# Appendix. The high-density limit of the correlation energy

## Conventions

Hartree atomic units are used. The system has a finite number $N$ of nonrelativistic electrons, with kinetic energy $\hat T$ and repulsion $\hat V_{ee}=\sum_{i<j}1/r_{ij}$. For a density $n$ and a coupling constant $\lambda\ge0$, the constrained search over normalised antisymmetric wavefunctions of density $n$ defines

$$F_\lambda[n]=\min_{\Psi\to n}\langle\Psi|\hat T+\lambda\hat V_{ee}|\Psi\rangle ,$$

with minimiser $\Psi_\lambda$. The Kohn–Sham state is $\Phi_0=\Psi_{\lambda=0}$. Its kinetic energy is $T_s=F_0$, and its repulsion $E_{Hx}=\langle\Phi_0|\hat V_{ee}|\Phi_0\rangle$ is the sum of the Hartree energy $U_H$ and the exchange energy $E_x$. The correlation energy at coupling $\lambda$ is

$$E_c^\lambda[n]=F_\lambda[n]-T_s[n]-\lambda E_{Hx}[n].$$

The physical value, at $\lambda=1$, is $E_c=T_c+U_c$, with $T_c=\langle\Psi_1|\hat T|\Psi_1\rangle-T_s$ and $U_c=\langle\Psi_1|\hat V_{ee}|\Psi_1\rangle-E_{Hx}$. The high-density limit is $g\to\infty$ in the uniform scaling

$$n_g(\mathbf r)=g^3n(g\mathbf r),$$

which conserves $N$.

## Problem 1. High density as weak coupling

Express $E_c[n_g]$ and $U_c[n_g]$ through quantities at the fixed density $n$.

**Solution.** The map $\Psi(\mathbf r_1,\dots,\mathbf r_N)\mapsto g^{3N/2}\Psi(g\mathbf r_1,\dots,g\mathbf r_N)$ takes the wavefunctions of density $n$ one to one onto those of density $n_g$. It multiplies $\langle\hat T\rangle$ by $g^2$ and $\langle\hat V_{ee}\rangle$ by $g$. The expectation value of $\hat T+\hat V_{ee}$ in the scaled state is therefore $g^2\langle\Psi|\hat T+g^{-1}\hat V_{ee}|\Psi\rangle$.

It follows that the interacting minimiser for $n_g$ is the scaled $\Psi_{1/g}$, and that the Kohn–Sham state for $n_g$ is the scaled $\Phi_0$. Hence $F_1[n_g]=g^2F_{1/g}[n]$, $T_s[n_g]=g^2T_s[n]$ and $E_{Hx}[n_g]=gE_{Hx}[n]$. Subtraction gives

$$E_c[n_g]=g^2E_c^{1/g}[n],\qquad U_c[n_g]=g\,W(1/g),\tag{1}$$

where $W(\lambda)=\langle\Psi_\lambda|\hat V_{ee}|\Psi_\lambda\rangle-E_{Hx}[n]$.

## Problem 2. Perturbation theory at fixed density

Find the leading term of $E_c^\lambda[n]$ for small $\lambda$ under three premises.

- **(P1)** $\Psi_\lambda$ is the ground state of $\hat H_\lambda=\hat T+\lambda\hat V_{ee}+\sum_iv_\lambda(\mathbf r_i)$, where the local potential $v_\lambda$ holds the density at $n$.
- **(P2)** The ground state $\Phi_0$ of $\hat H_0$ is non-degenerate and is separated from the rest of the spectrum by a gap $\delta>0$.
- **(P3)** $v_\lambda$, $\Psi_\lambda$ and $F_\lambda$ have expansions in powers of $\lambda$ that may be differentiated term by term, for $F_\lambda$ also with respect to $n$. The first-order perturbation acting on $\Phi_0$ gives a square-integrable function.

**Solution.** Write $v_\lambda=v_s+\lambda v_1+\lambda^2v_2+\dots$. The Euler equation $\delta F_\lambda/\delta n+v_\lambda=\text{const}$ will fix $v_1$. The perturbation of first order is $\hat\Delta=\hat V_{ee}+\sum_iv_1(\mathbf r_i)$. Let $\Phi_k$ and $\mathcal E_k$ be the eigenstates and eigenvalues of $\hat H_0$, with sums understood to include the continuum. By (P2), non-degenerate Rayleigh–Schrödinger theory gives the ground-state energy

$$\mathcal E(\lambda)=\mathcal E_0+\lambda\Big(E_{Hx}+\int nv_1\,d^3r\Big)+\lambda^2\Big(\int nv_2\,d^3r-\sum_{k\ne0}\frac{|\langle\Phi_k|\hat\Delta|\Phi_0\rangle|^2}{\mathcal E_k-\mathcal E_0}\Big)+O(\lambda^3).$$

The density does not depend on $\lambda$, so $F_\lambda=\mathcal E(\lambda)-\int nv_\lambda\,d^3r$. This subtraction removes the integrals over $v_1$ and $v_2$ and turns $\mathcal E_0$ into $T_s$. The term of $F_\lambda$ linear in $\lambda$ is thus $E_{Hx}$, and the Euler equation gives $v_1=-(v_H+v_x)$, where $v_H=\delta U_H/\delta n$ and $v_x=\delta E_x/\delta n$. An additive constant in $v_1$ has no off-diagonal matrix elements. What remains is

$$E_c^\lambda[n]=\lambda^2E_c^{\rm GL2}[n]+\lambda^3E_c^{\rm GL3}[n]+O(\lambda^4),\tag{2}$$

where $E_c^{\rm GL3}$ denotes the next coefficient and the second-order Görling–Levy energy is

$$E_c^{\rm GL2}[n]=-\sum_{k\ne0}\frac{\big|\langle\Phi_k|\hat V_{ee}-\sum_i[v_H+v_x](\mathbf r_i)|\Phi_0\rangle\big|^2}{\mathcal E_k-\mathcal E_0}.\tag{3}$$

Each denominator is at least $\delta$. Completeness of the $\Phi_k$ then gives $-\|\hat\Delta\Phi_0\|^2/\delta\le E_c^{\rm GL2}\le0$, so the sum is finite.

## Problem 3. The limits of $E_c$, $T_c$ and $U_c$

Under (P1)–(P3), find the three energies for $n_g$ as $g\to\infty$.

**Solution.** Inserting (2) into (1), the factor $g^2$ cancels $\lambda^2=g^{-2}$:

$$E_c[n_g]=E_c^{\rm GL2}[n]+\frac{E_c^{\rm GL3}[n]}{g}+O(g^{-2}).$$

The state $\Psi_\lambda$ is a minimiser over a set that does not depend on $\lambda$, so the Hellmann–Feynman theorem gives $dF_\lambda/d\lambda=\langle\Psi_\lambda|\hat V_{ee}|\Psi_\lambda\rangle$. Therefore

$$W(\lambda)=\frac{dE_c^\lambda}{d\lambda}=2\lambda E_c^{\rm GL2}+3\lambda^2E_c^{\rm GL3}+O(\lambda^3).$$

Equation (1) and $T_c=E_c-U_c$ now yield

$$U_c[n_g]=2E_c^{\rm GL2}+\frac{3E_c^{\rm GL3}}{g}+O(g^{-2}),\qquad T_c[n_g]=-E_c^{\rm GL2}-\frac{2E_c^{\rm GL3}}{g}+O(g^{-2}).$$

The high-density limit is thus

$$\boxed{E_c[n_g]\to E_c^{\rm GL2}[n],\qquad T_c[n_g]\to-E_c^{\rm GL2}[n],\qquad U_c[n_g]\to2E_c^{\rm GL2}[n].}\tag{4}$$

In the limit, correlation lowers the repulsion by twice the amount by which it raises the kinetic energy.

## Problem 4. The local density approximation

For a spin-unpolarised density, $E_c^{\rm LDA}[n]=\int n\,\varepsilon_c(r_s)\,d^3r$ with $r_s=(3/4\pi n)^{1/3}$. Take the correlation energy per electron of the uniform gas, $\varepsilon_c$, to be continuous and negative, with $r_s\varepsilon_c$ bounded as $r_s\to\infty$. For $r_s\to0$ it has the Gell-Mann–Brueckner form

$$\varepsilon_c=\gamma\ln r_s-\omega+o(1),\qquad\gamma=\frac{1-\ln2}{\pi^2},\tag{5}$$

with a constant $\omega$. Find $E_c^{\rm LDA}[n_g]$ for large $g$, given that $\int n|\ln n|\,d^3r$ is finite.

**Solution.** After the substitution $g\mathbf r\to\mathbf r$, scaling replaces $r_s$ by $r_s/g$:

$$E_c^{\rm LDA}[n_g]=\int n\,\varepsilon_c(r_s/g)\,d^3r.$$

At each point with $n>0$ the remainder in (5) tends to zero. For $g\ge1$ its magnitude is bounded by a constant plus $\gamma\ln(1+r_s)$, which is integrable with weight $n$. Dominated convergence gives

$$E_c^{\rm LDA}[n_g]=-\gamma N\ln g+\int n\,(\gamma\ln r_s-\omega)\,d^3r+o(1).\tag{6}$$

With $\gamma$ = 0.0311 hartree, the energy diverges to $-\infty$ in proportion to $N\ln g$ and violates (4).

## Problem 5. Cancellation by a gradient term

The generalised gradient approximation (GGA) of Perdew, Burke and Ernzerhof has, for a spin-unpolarised density, the form $E_c^{\rm GGA}=\int n(\varepsilon_c+h_c)\,d^3r$, with

$$h_c=\gamma\ln\Big[1+\frac\beta\gamma t^2\frac{1+At^2}{1+At^2+A^2t^4}\Big],\qquad A=\frac{\beta/\gamma}{e^{-\varepsilon_c/\gamma}-1}.$$

Here $\beta>0$ is a constant, $t^2=\pi|\nabla n|^2/(16k_Fn^2)$ and $k_F=(3\pi^2n)^{1/3}$. Show that $E_c^{\rm GGA}[n_g]$ has a finite limit if $n\ln[1+1/(r_st^2)]$ is integrable.

**Solution.** At corresponding points, scaling multiplies both $|\nabla n|/n$ and $k_F$ by $g$, so $t^2$ becomes $gt^2$. By (5), $A$ behaves as $(\beta/\gamma)e^{-\omega/\gamma}r_s/g$. The product $y=At^2$ therefore has the limit

$$y_\infty=\frac\beta\gamma\,e^{-\omega/\gamma}\,r_st^2,$$

with $r_s$ and $t$ those of the unscaled density. Where $\nabla n\ne0$, the argument of the logarithm in $h_c$ grows in proportion to $gt^2$, so $h_c=\gamma\ln(gt^2)+O(1)$. This term cancels the $-\gamma\ln g$ in $\varepsilon_c(r_s/g)$.

To find the finite part, put $Q=(y+y^2)/(1+y+y^2)$ and use $\beta t^2/\gamma=y\,(e^{-\varepsilon_c/\gamma}-1)$. Then

$$\varepsilon_c+h_c=\gamma\ln\big[Q+(1-Q)\,e^{\varepsilon_c/\gamma}\big].$$

The exponential vanishes as $g\to\infty$, leaving $\gamma\ln Q$.

The bracket lies between $Q$ and 1. The premises on $\varepsilon_c$ bound $e^{-\varepsilon_c/\gamma}-1$ by a constant times $1/r_s$, so $y\ge\kappa y_\infty$ with a constant $\kappa>0$ independent of $g$ and of position. Hence $|\varepsilon_c+h_c|\le\gamma\ln[1+1/(\kappa y_\infty)]$, and dominated convergence gives

$$\lim_{g\to\infty}E_c^{\rm GGA}[n_g]=-\gamma\int n\,\ln\Big[1+\frac1{y_\infty+y_\infty^2}\Big]d^3r.\tag{7}$$

## Problem 6. Two electrons in one orbital

Reduce (3) for a two-electron singlet with spatial Kohn–Sham state $\Phi_0=\varphi_0(\mathbf r_1)\varphi_0(\mathbf r_2)$, where $\varphi_0=\sqrt{n/2}$.

**Solution.** For such a state $E_x=-U_H/2$, so

$$v_H+v_x=\frac{v_H}2=w(\mathbf r),\qquad w(\mathbf r)=\int\frac{\varphi_0^2(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r',$$

and $\hat\Delta=1/r_{12}-w(\mathbf r_1)-w(\mathbf r_2)$. Let $\varphi_\mu$ be the Kohn–Sham orbitals and $e_\mu$ their energies, and take the products $\varphi_\mu\varphi_\nu$ as the eigenstates of $\hat H_0$.

For a single excitation, $\mu\ne0$ and $\nu=0$, the matrix element of $1/r_{12}$ is $\langle\varphi_\mu|w|\varphi_0\rangle$. The term $-w(\mathbf r_1)$ cancels it, and $w(\mathbf r_2)$ gives zero by orthogonality. For a double excitation both one-body terms give zero. Therefore

$$E_c^{\rm GL2}=E_D\equiv-\sum_{\mu,\nu\ne0}\frac{|\langle\varphi_\mu\varphi_\nu|r_{12}^{-1}|\varphi_0\varphi_0\rangle|^2}{e_\mu+e_\nu-2e_0}.$$

The ordinary second-order energy $E^{(2)}$ for the perturbation $1/r_{12}$, at fixed external potential, contains the single excitations as well. Consequently

$$E_c^{\rm GL2}=E^{(2)}-E_S,\qquad E_S=-2\sum_{\mu\ne0}\frac{|\langle\varphi_\mu|w|\varphi_0\rangle|^2}{e_\mu-e_0}.\tag{8}$$

## Problem 7. Two-electron ions at large $Z$

Two electrons are bound to a fixed point nucleus of charge $Z$. Show that $E_c$, $T_c$ and $U_c$ of the ground state tend to the limits (4) evaluated for the hydrogenic density $\bar n=(2/\pi)e^{-2r}$. Take the wavefunction and the Kohn–Sham orbital to have expansions in $1/Z$ with terms of finite kinetic energy.

**Solution.** With lengths measured in units of $1/Z$, the Hamiltonian is $Z^2(\hat H_0+\lambda/r_{12})$, where $\lambda=1/Z$ and

$$\hat H_0=\sum_{i=1}^2\Big(-\frac12\nabla_i^2-\frac1{r_i}\Big).$$

This $\hat H_0$ is the Kohn–Sham Hamiltonian of $\bar n$. Its ground state is non-degenerate, with $\varphi_0=e^{-r}/\sqrt\pi$, $\mathcal E_0=-1$ and $\delta=3/8$. Here the external potential is fixed and the density changes with $\lambda$, so this change has to be followed.

Write the ground state as $\Psi=\Phi_0+\lambda(S+D)+O(\lambda^2)$. The single excitations form $S=\varphi_1\varphi_0+\varphi_0\varphi_1$, where $\varphi_1$ now denotes the first-order change of $\varphi_0$ under the potential $w$, taken orthogonal to $\varphi_0$. The part $D$ contains the double excitations. The first-order equation gives

$$\langle S|r_{12}^{-1}|\Phi_0\rangle=-\langle S|\hat H_0-\mathcal E_0|S\rangle=E_S,\qquad\langle D|r_{12}^{-1}|\Phi_0\rangle=E_D.$$

Since $D$ is orthogonal to $\varphi_0$ in each coordinate, it drops out of the first-order density, which is $2\varphi_0^2+4\lambda\varphi_0\varphi_1$. The Kohn–Sham orbital of the ion is then $\varphi_0+\lambda\varphi_1+O(\lambda^2)$, and its normalised Kohn–Sham state is $\Theta=\Phi_0+\lambda S+O(\lambda^2)$. With $E^{(1)}=\langle\Phi_0|r_{12}^{-1}|\Phi_0\rangle$,

$$\langle\Theta|\hat H_0+\lambda/r_{12}|\Theta\rangle=\mathcal E_0+\lambda E^{(1)}+\lambda^2(-E_S+2E_S)+O(\lambda^3),$$

$$\langle\Psi|\hat H_0+\lambda/r_{12}|\Psi\rangle=\mathcal E_0+\lambda E^{(1)}+\lambda^2(E_S+E_D)+O(\lambda^3).$$

The states $\Psi$ and $\Theta$ have the same density and hence the same nuclear attraction. The correlation energy is $Z^2$ times the difference of the two lines, so $E_c=E_D+O(1/Z)$.

The expectation values of $1/r_{12}$ in the two states differ by $2\lambda E_D+O(\lambda^2)$. Restoring the unit of length multiplies this by $Z$, so $U_c\to2E_D$ and $T_c\to-E_D$. By Problem 6, $E_D=E_c^{\rm GL2}[\bar n]$.

## Problem 8. The single excitations in closed form

Evaluate $E_S$ for $\bar n$.

**Solution.** The potential of the charge distribution $\varphi_0^2$ and its mean value are

$$w(r)=\frac{1-(1+r)e^{-2r}}r,\qquad E^{(1)}=\langle\varphi_0|w|\varphi_0\rangle=\frac58.$$

Put $\varphi_1=\eta(r)\varphi_0$. The equation $(-\frac12\nabla^2-1/r-e_0)\varphi_1=-(w-\frac58)\varphi_0$ becomes

$$\big(r^2e^{-2r}\eta'\big)'=2r^2e^{-2r}\Big(w-\frac58\Big).$$

Its solution regular at the origin is

$$16\,r\eta'=10r-6-\frac3r+e^{-2r}\Big(8r+12+\frac3r\Big).$$

Now $E_S=2\langle\varphi_1|w-\frac58|\varphi_0\rangle$. Inserting the differential equation and integrating by parts gives

$$E_S=-\frac1{64}\int_0^\infty(16\,r\eta')^2e^{-2r}\,dr.$$

In the expanded square, the non-negative powers of $r$ contribute $52/27$ to the integral. The terms in $1/r^2$, integrated by parts, combine with those in $1/r$ into the Frullani integral

$$18\int_0^\infty\frac{e^{-2r}-2e^{-4r}+e^{-6r}}r\,dr=18\ln\frac43.$$

Thus

$$E_S=-\frac{13}{432}-\frac9{32}\ln\frac43,\tag{9}$$

which is -0.11100 hartree.

## Problem 9. A variational bound on the second-order energy

Construct computable upper bounds on $E^{(2)}$ for $\bar n$.

**Solution.** The Hylleraas functional

$$J[\chi]=\langle\chi|\hat H_0-\mathcal E_0|\chi\rangle+2\langle\chi|r_{12}^{-1}-\tfrac58|\Phi_0\rangle$$

exceeds $E^{(2)}$ by the expectation value of the non-negative operator $\hat H_0-\mathcal E_0$ in $\chi-S-D$. Hence $J\ge E^{(2)}$. For real $\chi=f\Phi_0$, integration by parts gives

$$J=\Big\langle\tfrac12\big(|\nabla_1f|^2+|\nabla_2f|^2\big)\Big\rangle+2\Big\langle\big(r_{12}^{-1}-\tfrac58\big)f\Big\rangle,$$

where the brackets now mean the average with weight $\Phi_0^2$.

Use the coordinates $\sigma=r_1+r_2$, $\tau=r_1-r_2$ and $u=r_{12}$. For a function $X$ even in $\tau$, the volume element $8\pi^2r_1r_2r_{12}\,dr_1dr_2dr_{12}$ gives

$$\langle X\rangle=2\int_0^\infty d\sigma\int_0^\sigma du\int_0^ud\tau\;u(\sigma^2-\tau^2)\,e^{-2\sigma}X.$$

With subscripts for partial derivatives, the chain rule and the law of cosines give

$$\tfrac12\big(|\nabla_1f|^2+|\nabla_2f|^2\big)=f_\sigma^2+f_\tau^2+f_u^2+2f_u\,\frac{\sigma(u^2-\tau^2)f_\sigma+\tau(\sigma^2-u^2)f_\tau}{u(\sigma^2-\tau^2)}.$$

Expand $f$ in the functions $\sigma^a\tau^bu^c$, with $b\ge0$ even, $c\ge0$ and degree $p=a+b+c\ge1$. The integer $a$ may be negative: since $|\tau|\le u\le\sigma$, the gradient is bounded by a multiple of $\sigma^{p-1}$. All integrals are of the type

$$\int_0^\infty d\sigma\int_0^\sigma du\int_0^ud\tau\;\sigma^a\tau^bu^ce^{-2\sigma}=\frac{(p+2)!}{2^{p+3}(b+1)(b+c+2)}.$$

For a coefficient vector $x$, the functional is $J=x^{\mathsf T}Kx+2L^{\mathsf T}x$. For two basis functions, one of them primed, put $B=b+b'$, $C=c+c'$ and $q_{j,k}=1/[(B+j)(B+C+k)]$. Then

$$\begin{aligned}K=\frac{(p+p'+3)!}{2^{p+p'+3}}\big[&aa'(q_{1,3}-q_{3,5})+bb'(q_{-1,1}-q_{1,3})+cc'(q_{1,1}-q_{3,3})\\&+(ac'+a'c)(q_{1,3}-q_{3,3})+(bc'+b'c)(q_{1,1}-q_{1,3})\big].\end{aligned}$$

For a single basis function, with $B=b$ and $C=c$,

$$L=\frac{(p+4)!}{2^{p+4}}(q_{1,2}-q_{3,4})-\frac58\,\frac{(p+5)!}{2^{p+5}}(q_{1,3}-q_{3,5}).$$

The minimum lies at $Kx=-L$. Together with (8) it gives

$$E^{(2)}\le J_{\min}=-L^{\mathsf T}K^{-1}L,\qquad E_c^{\rm GL2}[\bar n]\le J_{\min}-E_S.\tag{10}$$

For the single function $f=u$, one finds $K=1$ and $L=-47/128$, so $J_{\min}=-(47/128)^2$.

## Problem 10. The limit for the two-electron ions

Evaluate the large-$Z$ limits of $E_c$, $T_c$ and $U_c$. Compare with (6) and (7) for the leading-order density of the ion, which is $\bar n$ scaled with $g=Z$. For these model functionals take the assumed parameters $\omega$ = 0.0466 hartree and $\beta$ = 0.0667 hartree.

**Solution.** Equations (9) and (10), with successively larger bases that each contain the preceding one, give the following values in hartree.

| Basis | Functions | $J_{\min}$ | Upper bound on $E_c^{\rm GL2}[\bar n]$ |
|---|---|---|---|
| $u$ | 1 | -0.13483 | -0.02382 |
| $p\le2,\ b\le2,\ c\le1$ | 8 | -0.15659 | -0.04559 |
| $p\le3,\ b\le4,\ c\le2$ | 27 | -0.15762 | -0.04662 |
| $p\le4,\ b\le4,\ c\le3$ | 48 | -0.15766 | -0.04666 |

The last row is taken as the estimate of $E_c^{\rm GL2}[\bar n]$.

For $\bar n$, $r_s=(3/8)^{1/3}e^{2r/3}$ and the mean radius is $3/2$. Equation (6) with $N=2$ becomes

$$E_c^{\rm LDA}=-2\gamma\ln Z+2\gamma\Big(1+\frac13\ln\frac38\Big)-2\omega+o(1).$$

The coefficient of $\ln Z$ is −0.0622 hartree, and the constant of the model is −0.0513 hartree. Asymptotically, each tenfold increase of $Z$ lowers the LDA energy by 0.143 hartree.

For the GGA, $|\nabla\bar n|/\bar n=2$ gives $r_st^2=\frac18(\pi^2/2)^{1/3}e^{4r/3}$. Equation (7) becomes

$$E_c^{\rm GGA}\to-8\gamma\int_0^\infty r^2e^{-2r}\ln\Big[1+\frac1{y_\infty+y_\infty^2}\Big]dr,\qquad y_\infty=y_0\,e^{4r/3},$$

with $y_0$ = 0.102. Quadrature gives −0.0479 hartree for the model GGA, which is 2.6% larger in magnitude than the variational estimate.

The LDA trough deepens by the same amount with each tenfold increase of $Z$, whereas the GGA curve for $Z=10$ already lies close to its limit. The figure shows the radial integrands $4\pi r^2\bar n\,\varepsilon_c$ and $4\pi r^2\bar n\,(\varepsilon_c+h_c)$, whose integrals over $r$ are the correlation energies. Here $\varepsilon_c$ is taken as the two leading terms of (5) at $r_s/Z$, with $\omega$ = 0.0466 hartree and $\beta$ = 0.0667 hartree.

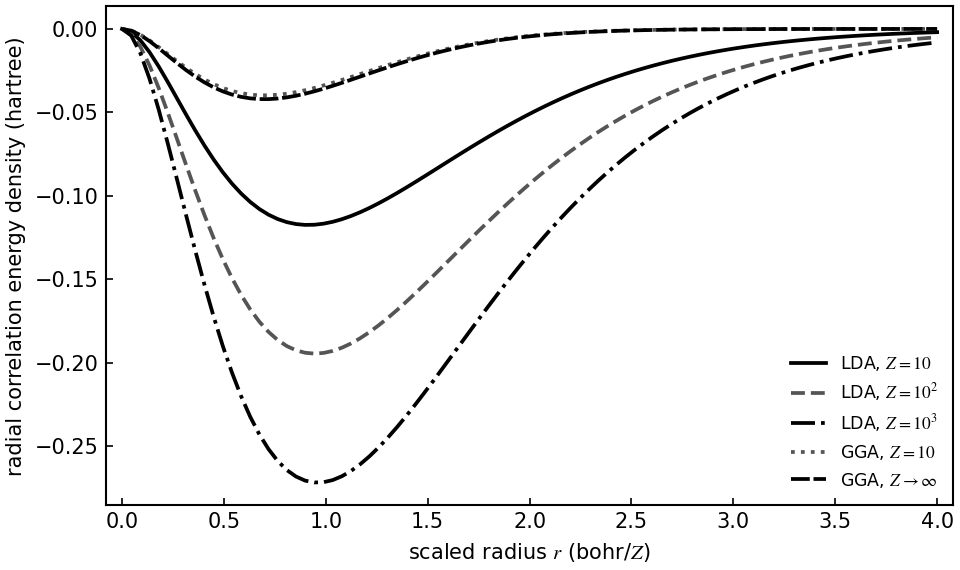

For the two-electron ions themselves, Problem 7 and the last row of the table give, as $Z\to\infty$, a kinetic part $T_c$ of about 0.0467 hartree, a potential part $U_c$ of about −0.0933 hartree, and a correlation energy $E_c$ of about **−0.0467 hartree**.